# How many lots does a particle excursion reach before sampling stops the tool?

**Question**

I plan the particle inspection for an oxide deposition tool. Lots run through it one after another, with 25 wafers in each. One lot in 8 is inspected, at equal spacing, and from that lot one wafer is scanned. The scan signals when it finds more than 14 added particles. By the time a signal stops the tool, 3 further lots have been processed.

Suppose an excursion begins at a random lot and persists until the tool is stopped. While it lasts, take the number of added particles on a wafer as Poisson distributed with an assumed mean of 12, independently from wafer to wafer. How many lots are exposed on average? I would have said half the inspection interval plus the delay. Is that right?

---

**Answer**

No. Half the interval describes the wait for the next inspection, whereas you need the wait for the inspection that signals. I first write out your estimate in full, so that the line where it breaks can be named.

Notation used throughout:

- $m$ is the inspection spacing: lots $m, 2m, 3m,\dots$ are inspected.
- $P$ is the probability that the inspection of a bad lot signals. A lot is bad if it is processed during the excursion.
- $N$ is the number of bad lots from the first one up to and including the lot whose inspection signals.
- $d$ is the number of lots processed after that lot and before the stop.
- $T=N+d$ is the total number of exposed lots.

## Wrong attempt: do not use this result

> **Line 1.** The excursion begins at a position $x$ that is equally likely anywhere between two inspections. The average distance to the next inspection is
> $$\frac1m\int_0^m (m-x)\,dx=\frac m2 .$$
>
> **Line 2.** The next inspection finds the excursion, so the average of $N$ is this distance:
> $$E[N]=\frac m2 .$$
>
> **Line 3.** Adding the lots run during the delay gives
> $$E[T]=\frac m2+d ,$$
> which is 7 lots for the plan in the question.

This answer is **wrong**.

## The symptom

Line 3 does not contain $P$. Raise the signal limit until a scan almost never signals, and line 3 still promises the same exposure. Yet as $P\to0$ the excursion runs on without end, so the mean has to grow without bound.

The contradiction also shows at the actual limit of the plan. Look at the first inspection after the start:

- With probability $P$ it signals, and then at least 1 lot is bad.
- With probability $1-P$ it misses. The excursion then lasts at least until the next inspected lot, $m$ lots later, so at least $m+1$ lots are bad.

Together these give a lower bound,
$$E[N]\ \ge\ P\cdot 1+(1-P)(m+1)=1+(1-P)\,m .$$

For the Poisson count of the question, a scan signals when the count exceeds the limit $L$. With mean count $\lambda$,
$$P=1-\sum_{a=0}^{L}e^{-\lambda}\frac{\lambda^a}{a!} .$$

With $\lambda$ equal to 12 and $L$ equal to 14, this is $P=$ 0.228. A single inspection therefore misses the excursion with probability 0.772. The lower bound becomes 7.18 lots, while line 2 claims an average of 4 lots. An average cannot lie below its own lower bound, so the attempt fails before any exact calculation is made.

## The faulty line

The fault is in **line 2**: "The next inspection finds the excursion." That premise is $P=1$. For $P<1$ the next inspection is the first *opportunity* to detect the excursion, and each missed opportunity costs another full interval of $m$ lots.

There is a smaller fault in carrying line 1 over to a count of lots. Line 1 measures a distance along a continuous axis, but lots come in whole numbers and the inspected lot is itself bad. Take $m=1$ and $P=1$: every lot is inspected and every inspection signals. The first bad lot is then the detecting lot, so $N=1$, whereas $m/2$ gives half a lot. The mended derivation counts lots from the beginning and removes both faults.

## The mended derivation

The premises are these:

1. The first bad lot is equally likely to fall at any of the $m$ positions in the inspection cycle.
2. The excursion persists until the tool is stopped.
3. Each inspection of a bad lot signals with the same probability $P>0$, independently of the other inspections and of the starting position.

**Step 1: reach the first inspection.** Let $J$ be the number of lots from the first bad lot through the next inspected lot, both included. If the first bad lot is itself inspected, $J=1$. If it comes directly after an inspected lot, $J=m$. By premise 1, each value from 1 to $m$ has probability $1/m$, so
$$E[J]=\frac1m\sum_{j=1}^{m}j=\frac{m+1}{2} .$$

**Step 2: count the inspections.** Let the $K$-th inspection of a bad lot be the first that signals. More than $k$ inspections are needed if the first $k$ all miss, which has probability $(1-P)^k$. The mean of a positive whole number is the sum of these tail probabilities:
$$E[K]=\sum_{k=0}^{\infty}(1-P)^k=\frac1P .$$

**Step 3: put the lots together.** The first inspection is reached after $J$ bad lots. Each of the $K-1$ inspections that miss adds $m$ more. Hence the correct replacement for line 2 is
$$N=J+(K-1)\,m .$$

Taking the mean gives
$$E[N]=\frac{m+1}{2}+m\left(\frac1P-1\right)=\frac mP-\frac{m-1}{2} .$$

**Step 4: add the delay.** The tool stops $d$ lots after the lot that signals, so
$$\boxed{E[T]=\frac mP-\frac{m-1}{2}+d}$$

### Checks

For $P=1$ the formula for $E[N]$ gives $(m+1)/2$, the mean from step 1. For $m=1$ it gives $1/P$, the mean number of inspections when every lot is inspected. As $P\to0$ it grows without bound, which cures the symptom.

A second route avoids the sum over inspections. Let $e_r$ be the mean number of bad lots still to be counted when the next inspected lot is the $r$-th from now. Those $r$ lots are certain to be bad, and after a miss the count restarts with a full interval:
$$e_r=r+(1-P)\,e_m .$$

Setting $r=m$ gives $e_m=m/P$. Averaging $e_r$ over $r=1,\dots,m$ then gives
$$E[N]=\frac{m+1}{2}+(1-P)\frac mP ,$$
which is the same result.

## The size of the error

Subtracting line 3 from the boxed result leaves
$$\Delta=m\,\frac{1-P}{P}+\frac12 .$$

The delay cancels. The first term is the cost of missed inspections, and the half lot comes from counting whole lots. The first term exceeds the entire wait $m/2$ of the wrong attempt as soon as $(1-P)/P>1/2$, that is, for $P<2/3$. The plan in the question lies in that range.

The plot below shows the mean exposure $E[T]$ against $P$ for $m=$ 8 and $d=$ 3, together with the constant value from line 3. The two differ by only half a lot at $P=1$, but the mended result climbs ever more steeply as $P$ falls. At the plan's $P=$ 0.228, marked by the vertical line, it has reached 34.6 lots, while line 3 still gives 7.

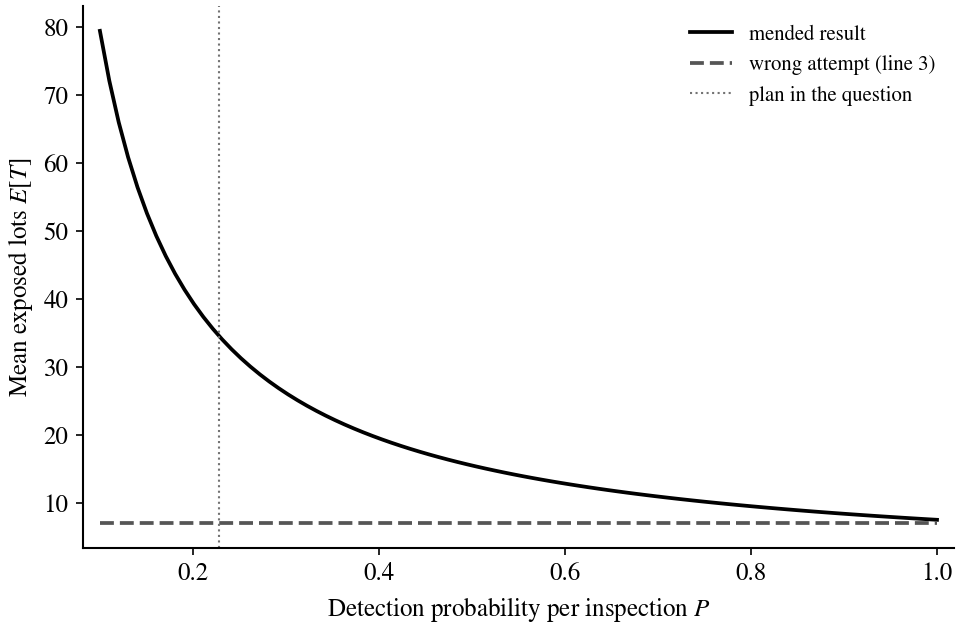

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Mean bad lots through the detecting lot | 4 | 31.6 |
| Lots during the delay | 3 | 3 |
| Mean exposed lots | 7 | 34.6 |
| Mean exposed wafers | 175 | 865 |

The wrong attempt leaves out 27.6 lots, or 690 wafers, per excursion on average. Of the missing lots, 27.1 come from missed inspections. The correct mean exposure is 4.94 times the wrong one. These values belong to the model with the assumed mean particle count.

The wrong figure is not a typical outcome either. For even $m$, the event $N\le m/2$ requires that the first inspection signals and that $J\le m/2$. These are independent, with probabilities $P$ and $1/2$. The exposure therefore exceeds the figure from line 3 with probability
$$1-\frac P2 ,$$
which is 0.886 here.

## What this changes in the plan

The wrong formula gives no credit for a better chance of detection. Suppose you can afford twice as many scans. There are two simple ways to spend them, both with the same signal limit per wafer and the same delay $d$.

**Scan two wafers from each inspected lot.** Signal if either wafer exceeds the limit. Since the counts are independent, the detection probability becomes $1-(1-P)^2=P(2-P)$, and
$$E[N]_{\text{two wafers}}=\frac{m}{P(2-P)}-\frac{m-1}{2} .$$

**Inspect twice as often.** Keep one wafer per inspected lot and halve the spacing, with $m$ even:
$$E[N]_{\text{half spacing}}=\frac{m}{2P}-\frac{m/2-1}{2} .$$

For your plan, the mean exposure including the delay falls from 34.6 lots to 19.3 lots with two wafers, and to 19.0 lots with half the spacing. The difference between the two options is
$$E[N]_{\text{two wafers}}-E[N]_{\text{half spacing}}=\frac{mP}{4(2-P)}>0 .$$

Under the stated premises, spreading the scans over more lots gives the lower mean exposure. Here the advantage is 0.257 lots. Line 3 would have credited the second wafer with no benefit at all, although it saves 15.3 lots per excursion on average.

So keep the delay term from your estimate, and replace $m/2$ by $m/P-(m-1)/2$.